\section{Pole splitting and zero cancellation in a Miller-compensated amplifier}

\subsection{Circuit, conventions and result}

A two-stage amplifier on a display backplane is built from thin-film transistors. Its first stage turns the input voltage $v_{\mathrm{in}}$ into a current and delivers it to node 1. Its second stage is a common-source transistor with its gate at node 1 and its drain at node 2, the output. A Miller capacitor $C_c$ in series with a resistor $R_z$ joins the two nodes. The case $R_z=0$ is the plain Miller capacitor.

All voltages are small signals about a fixed operating point. Node 1 has conductance $G_1$ and capacitance $C_1$ to ground, and node 2 has $G_2$ and $C_2$. The second transistor draws the current $g_{m2}v_1$ out of node 2. The first stage injects $i_s=-g_{m1}v_{\mathrm{in}}$ into node 1, a sign that makes the overall dc gain positive. All element values are positive, except that $R_z$ may be zero. Signals vary as $e^{st}$, so a pole at $s=-\omega$ with $\omega>0$ is a decaying mode of rate $\omega$. The abbreviation
\begin{equation}
\Delta=C_1C_2+C_c(C_1+C_2)
\label{delta}
\end{equation}
is used throughout.

The pole formulas below are limits. In the \emph{low-conductance limit}, $G_1$ and $G_2$ go to zero in a fixed ratio while $g_{m2}$, $R_z$ and the capacitances stay fixed. The symbol $\simeq$ means that the ratio of the two sides tends to 1 in this limit. For $R_z=0$ the two pole rates are
\begin{equation}
\omega_1\simeq\frac{G_1G_2}{g_{m2}C_c},\qquad
\omega_2\simeq\frac{g_{m2}C_c}{\Delta}.
\label{poles}
\end{equation}
The numerator of the transfer function (\ref{transfer}) has one root,
\begin{equation}
s_z=\frac{g_{m2}}{C_c\,(1-g_{m2}R_z)},
\label{zero}
\end{equation}
for any $R_z\neq 1/g_{m2}$. With $R_z=0$ it lies in the right half-plane at $g_{m2}/C_c$. As $R_z$ rises to $1/g_{m2}$ it moves out to infinity. Equation (\ref{zero}) needs no limit.

\subsection{First derivation: node equations and their determinant}

\paragraph{Step 1: the transfer function.}
The compensation branch has the admittance $Y=sC_c/(1+sR_zC_c)$. Current balance at the two nodes reads
\begin{equation}
\left(\begin{array}{cc}
G_1+sC_1+Y & -Y\\
g_{m2}-Y & G_2+sC_2+Y
\end{array}\right)
\left(\begin{array}{c}v_1\\ v_2\end{array}\right)
=\left(\begin{array}{c}i_s\\ 0\end{array}\right).
\label{nodal}
\end{equation}
In the determinant the terms in $Y^2$ cancel, which leaves
\begin{equation}
(G_1+sC_1)(G_2+sC_2)+Y\left[g_{m2}+G_1+G_2+s(C_1+C_2)\right].
\end{equation}
Cramer's rule gives $v_2$ as $-(g_{m2}-Y)i_s$ divided by this determinant. Multiplying numerator and denominator by $1+sR_zC_c$ yields
\begin{equation}
\frac{v_2}{v_{\mathrm{in}}}=
\frac{g_{m1}\left[g_{m2}-sC_c(1-g_{m2}R_z)\right]}{D(s)},
\label{transfer}
\end{equation}
\begin{eqnarray}
D(s)&=&(G_1+sC_1)(G_2+sC_2)(1+sR_zC_c)\nonumber\\
&&{}+sC_c\left[g_{m2}+G_1+G_2+s(C_1+C_2)\right].
\label{D}
\end{eqnarray}

\paragraph{Step 2: the poles without the resistor.}
For $R_z=0$ the denominator is $D=a_0+a_1s+a_2s^2$ with
\begin{eqnarray}
a_0&=&G_1G_2,\qquad a_2=\Delta,\nonumber\\
a_1&=&G_1C_2+G_2C_1+C_c(g_{m2}+G_1+G_2).
\label{coef}
\end{eqnarray}
Its discriminant can be arranged as a sum of non-negative terms:
\begin{eqnarray}
a_1^2-4a_0a_2&=&\left[G_1C_2-G_2C_1+C_c(G_1-G_2)\right]^2
+4C_c^2G_1G_2\nonumber\\
&&{}+2g_{m2}C_c(G_1C_2+G_2C_1)\nonumber\\
&&{}+C_c^2\left[g_{m2}^2+2g_{m2}(G_1+G_2)\right].
\label{disc}
\end{eqnarray}
The sum is positive, so the poles are real and distinct. All coefficients of $D$ are positive, so both poles are negative. Their rates are
\begin{eqnarray}
\omega_2&=&\frac{a_1+\sqrt{a_1^2-4a_0a_2}}{2a_2},\nonumber\\
\omega_1&=&\frac{2a_0}{a_1+\sqrt{a_1^2-4a_0a_2}}.
\label{exact}
\end{eqnarray}
The second line follows from the first through $\omega_1\omega_2=a_0/a_2$. In the low-conductance limit $a_0\to0$ and $a_1\to g_{m2}C_c$, so the square root tends to $g_{m2}C_c$ as well. Substituting these limits gives both formulas of (\ref{poles}).

\paragraph{Step 3: why the poles split.}
Without $C_c$ the poles sit at $-G_1/C_1$ and $-G_2/C_2$. The compensated quadratic takes these values there:
\begin{eqnarray}
D\!\left(-\frac{G_1}{C_1}\right)&=&-\frac{G_1C_c}{C_1}
\left(g_{m2}+G_2-\frac{G_1C_2}{C_1}\right),\nonumber\\
D\!\left(-\frac{G_2}{C_2}\right)&=&-\frac{G_2C_c}{C_2}
\left(g_{m2}+G_1-\frac{G_2C_1}{C_2}\right).
\label{split}
\end{eqnarray}
Suppose both brackets are positive. Then $D$ is negative at both old poles. Since $a_2>0$, a quadratic is negative only between its real roots, so both old poles lie between the two new ones. One new pole is slower than either old pole and the other is faster than either. This is pole splitting, and it holds at finite conductances whenever the two brackets are positive.

\paragraph{Step 4: the zero and the resistor.}
The numerator of (\ref{transfer}) vanishes at the value (\ref{zero}). For $R_z=0$ this is the positive number $g_{m2}/C_c$. No pole can cancel it, because $D$ has positive coefficients and is positive for every $s>0$. At $s=j\omega$ the numerator is proportional to $1-j\omega C_c/g_{m2}$. Its magnitude grows with frequency while its phase falls as $-\arctan(\omega C_c/g_{m2})$. The zero therefore adds phase lag and at the same time holds up the gain.

For $R_z=1/g_{m2}$ the coefficient of $s$ in the numerator vanishes and $g_{m1}g_{m2}$ remains. No finite zero is left. For $R_z>1/g_{m2}$ the root (\ref{zero}) of the numerator is negative and lies in the left half-plane.

The resistor also changes the poles, since $D$ becomes a cubic. When the conductances go to zero, (\ref{D}) tends to
\begin{equation}
D(s)\to s\left[g_{m2}C_c+\Delta s+R_zC_cC_1C_2s^2\right].
\label{cubic}
\end{equation}
One pole tends to zero. The other two tend to the roots of the bracket, whose product is $g_{m2}/(R_zC_1C_2)$. The product of all three rates is $G_1G_2/(R_zC_cC_1C_2)$ by (\ref{D}). Division gives $\omega_1\simeq G_1G_2/(g_{m2}C_c)$, the same slow pole as before. At $R_z=1/g_{m2}$ the two fast rates are
\begin{eqnarray}
\omega_2&\simeq&\frac{2g_{m2}C_c}{\Delta+\sqrt{\Delta^2-4C_1C_2C_c^2}},\nonumber\\
\omega_3&\simeq&\frac{g_{m2}\left(\Delta+\sqrt{\Delta^2-4C_1C_2C_c^2}\right)}{2C_1C_2C_c}.
\label{fastpair}
\end{eqnarray}
Both are real, because
\begin{equation}
\Delta-2C_c\sqrt{C_1C_2}=C_1C_2+C_c\left(\sqrt{C_1}-\sqrt{C_2}\right)^2>0.
\end{equation}
The square root in (\ref{fastpair}) lies between 0 and $\Delta$. In the limit, the resistor that removes the zero thus raises the second pole rate above $g_{m2}C_c/\Delta$, by a factor smaller than 2.

\subsection{Second derivation: charge, slow and fast modes, and a silent output}

This route stays in the time domain and forms no determinant. Let $q$ be the charge on $C_c$, counted so that $\dot q$ is the current flowing from node 2 to node 1. The circuit obeys
\begin{eqnarray}
C_1\dot v_1+G_1v_1&=&\dot q+i_s,\label{n1}\\
C_2\dot v_2+G_2v_2+g_{m2}v_1+\dot q&=&0,\label{n2}\\
v_2-v_1&=&q/C_c+R_z\dot q.\label{branch}
\end{eqnarray}
Poles are the rates of free motion, with $i_s=0$. A root of the numerator of (\ref{transfer}) is a growth or decay constant at which a nonzero internal motion can exist while the output stays at $v_2=0$.

\paragraph{Step 1: the fast motion.}
Set $G_1=G_2=0$. Equation (\ref{n1}) then says that $C_1v_1-q$ is constant: node 1 has no path through which its total charge could leak away. In a decaying mode all variables end at zero, so the constant is zero and $v_1=q/C_1$. Equation (\ref{branch}) now gives $v_2=q/C_1+q/C_c+R_z\dot q$. Inserting both voltages into (\ref{n2}) and multiplying by $C_1C_c$ gives
\begin{equation}
R_zC_1C_2C_c\,\ddot q+\Delta\,\dot q+g_{m2}C_c\,q=0.
\label{fast}
\end{equation}

For $R_z=0$ the solution decays at the rate $g_{m2}C_c/\Delta$. The rates depend continuously on the conductances, so this is the second formula of (\ref{poles}). The same rate can be written as
\begin{equation}
\omega_2\simeq\frac{g_{m2}\,\beta}{C_2+C_1C_c/(C_1+C_c)},\qquad
\beta=\frac{C_c}{C_1+C_c}.
\label{beta}
\end{equation}
Here $\beta$ is the fraction of $v_2$ that the capacitive divider returns to the gate. The transistor acts on its own drain as a conductance $g_{m2}\beta$, and this conductance discharges $C_2$ in parallel with the series pair $C_1$, $C_c$.

\paragraph{Step 2: the slow motion.}
At zero conductance there is also a state that does not move: $v_1=0$ and $q=C_cv_2$, with any $v_2$. Small conductances turn it into a mode $e^{-\lambda t}$ with $\lambda\to0$. Scale this mode so that its amplitude at node 2 is 1, and let $v_1$ and $q$ denote the other amplitudes. As the conductances vanish, $v_1\to0$ and $q\to C_c$. Equation (\ref{n1}) becomes
\begin{equation}
\lambda\,(q-C_1v_1)=-G_1v_1 ,
\end{equation}
and therefore $\lambda\simeq-G_1v_1/C_c$. Because $v_1\to0$, $\lambda$ vanishes faster than $G_1$. Equation (\ref{n2}) becomes
\begin{equation}
g_{m2}v_1=-G_2+\lambda\,(C_2+q).
\end{equation}
Its last term vanishes faster than $G_2$, since the conductances keep a fixed ratio. Hence $v_1\simeq-G_2/g_{m2}$, and
\begin{equation}
\lambda\simeq\frac{G_1G_2}{g_{m2}C_c}.
\end{equation}
This is the first formula of (\ref{poles}), for any $R_z$. The amplifier holds its gate at a fraction $G_2/g_{m2}$ of the output, and the small current $G_1G_2/g_{m2}$ per volt of output is all that discharges $C_c$.

The splitting can be read from the two limiting rates. A larger $C_c$ lowers $\omega_1$ in inverse proportion, while
\begin{equation}
\frac{d}{dC_c}\left(\frac{g_{m2}C_c}{\Delta}\right)=\frac{g_{m2}C_1C_2}{\Delta^2}>0 .
\label{slope}
\end{equation}
The second rate therefore rises with $C_c$, towards $g_{m2}/(C_1+C_2)$.

\paragraph{Step 3: the silent output.}
Restore the conductances and demand $v_2=0$ at all times. No current then flows in $C_2$ or $G_2$, and (\ref{n2}) reduces to $\dot q=-g_{m2}v_1$. The transistor current must pass entirely through the compensation branch. Equation (\ref{branch}) gives $-v_1=q/C_c+R_z\dot q$, so that
\begin{equation}
(1-g_{m2}R_z)\,\dot q=\frac{g_{m2}}{C_c}\,q .
\label{silent}
\end{equation}
The solution is $q\propto e^{s_zt}$ with the $s_z$ of (\ref{zero}). Equation (\ref{n1}) then merely states which $i_s$ drives this motion. For $R_z=0$ the hidden charge grows with time, which is what a zero in the right half-plane means.

At $R_z=1/g_{m2}$ the left side of (\ref{silent}) vanishes. The equation forces $q=0$, then $v_1=0$ and $i_s=0$. No hidden motion exists, so there is no finite zero.

\paragraph{Step 4: the fast motion with the resistor.}
Put $R_z=1/g_{m2}$ in (\ref{fast}) and try $q\propto e^{-\omega t}$ with $\omega=g_{m2}x/\sqrt{C_1C_2}$. The condition on $x$ is
\begin{equation}
x+\frac1x=\frac{\Delta}{C_c\sqrt{C_1C_2}}
=\frac{\sqrt{C_1C_2}}{C_c}+\frac{C_1+C_2}{\sqrt{C_1C_2}} .
\label{recip}
\end{equation}
The last term is at least 2, so the right side exceeds 2 and the solutions are two distinct positive numbers, each the reciprocal of the other. Both fast modes decay without oscillation, and their rates multiply to $g_{m2}^2/(C_1C_2)$. Solving (\ref{recip}) for $x$ reproduces (\ref{fastpair}).

\subsection{Numbers for a model backplane amplifier}

The following element values are assumed and describe a model, not a measured circuit: $g_{m1}=$ 3 $\mu$S, $g_{m2}=$ 20 $\mu$S, $G_1=$ 0.1 $\mu$S, $G_2=$ 0.5 $\mu$S, $C_1=$ 0.5 pF, $C_2=$ 10 pF and $C_c=$ 3 pF. The resistor that removes the zero is $1/g_{m2}=$ 50 k$\Omega$. Without $C_c$ the poles would lie at 7.96 kHz and 31.8 kHz. The table lists $\omega/2\pi$ from the limiting formulas and from the roots of the full polynomial (\ref{D}).

Step 3 of the first derivation, the splitting of the poles, is plotted for $R_z=0$: the two pole frequencies from (\ref{exact}) against $C_c$, with all other elements held at the values above. For small $C_c$ the poles lie close to their uncompensated values, marked by the horizontal lines. As $C_c$ grows, the first pole falls and the second rises, and both old values stay between them.

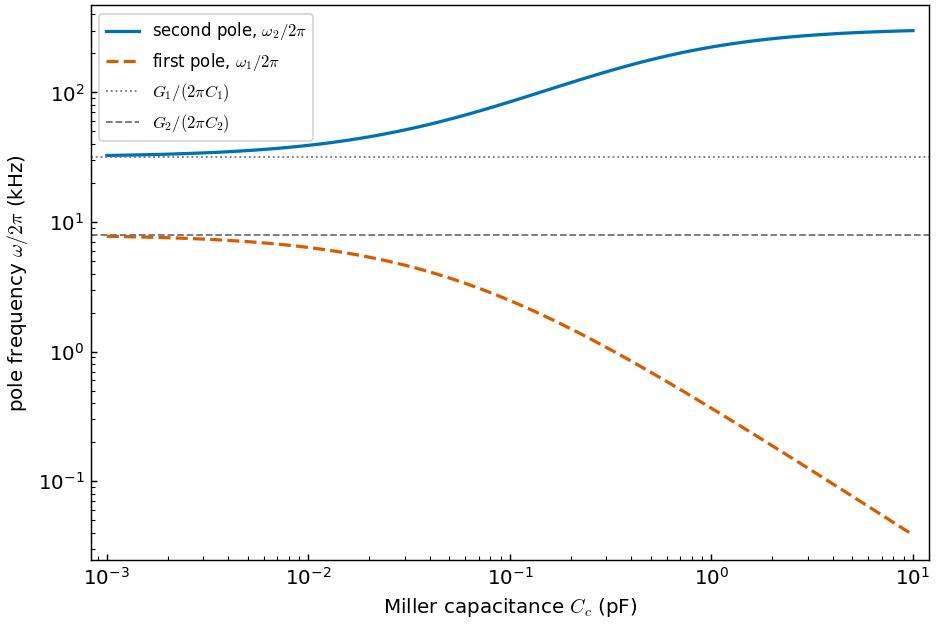

\begin{center}
\begin{tabular}{lrr}
\hline
Pole & Limit & Full polynomial\\
\hline
$R_z=0$: first (Hz) & 133 & 126\\
$R_z=0$: second (kHz) & 262 & 275\\
$R_z=1/g_{m2}$: first (Hz) & 133 & 126\\
$R_z=1/g_{m2}$: second (kHz) & 271 & 284\\
$R_z=1/g_{m2}$: third (MHz) & 7.47 & 7.50\\
\hline
\end{tabular}
\end{center}

With $R_z=0$ the zero lies at 1060 kHz. Now let the output be fed back to the inverting input with unit gain, with the load of that input counted in $C_2$. The loop gain is then the ratio (\ref{transfer}). Let $\omega_c$ be the frequency at which its magnitude is 1. The phase margin is
\begin{equation}
\varphi=\pi-\arg D(j\omega_c)-\arctan\frac{\omega_c}{s_z},
\end{equation}
where the last term is absent when $R_z=1/g_{m2}$. For the plain capacitor $\omega_c/2\pi$ is 137 kHz and the margin is 56.2 degrees, after a loss of 7.3 degrees to the zero. With the resistor the margin is 63.3 degrees.

The cancellation depends on a match between a resistor and a transistor. Let $R_z$ stay at its design value $1/g_{m2}$ while the transconductance falls to $(1-\delta)g_{m2}$. Equation (\ref{zero}) then gives
\begin{equation}
s_z=\frac{1-\delta}{\delta}\,\frac{g_{m2}}{C_c} .
\label{drift}
\end{equation}
The zero returns to the right half-plane. For an assumed loss of 20\,\% it stands at 4.24 MHz in the model.

\subsection{What each route assumes}

Both routes take the circuit to be linear about its operating point and its elements to be lumped. The transistor current follows $v_1$ without delay. Nodes 1 and 2 are coupled through the transconductance and the compensation branch alone. With $R_z=0$ a gate--drain capacitance of the second transistor lies in parallel with $C_c$ and can be counted in it. With $R_z>0$ it would bypass the resistor, so it is taken to be zero.

The determinant route needs nothing more to reach the transfer function, the rates (\ref{exact}) and the splitting test (\ref{split}), all of which hold at finite conductances. It uses the low-conductance limit at the end, to shorten the pole formulas.

The charge route uses that limit from the start for the poles: it sets the leakage to zero to find the fast motion, then restores it to find the slow one. It gives the limiting rates and no finite-conductance corrections. Its argument for the zero uses no limit. With the output silent, $G_2$ and $C_2$ carry no current, while $G_1$ and $C_1$ affect only the drive that is required. This is why none of these four elements appears in (\ref{zero}).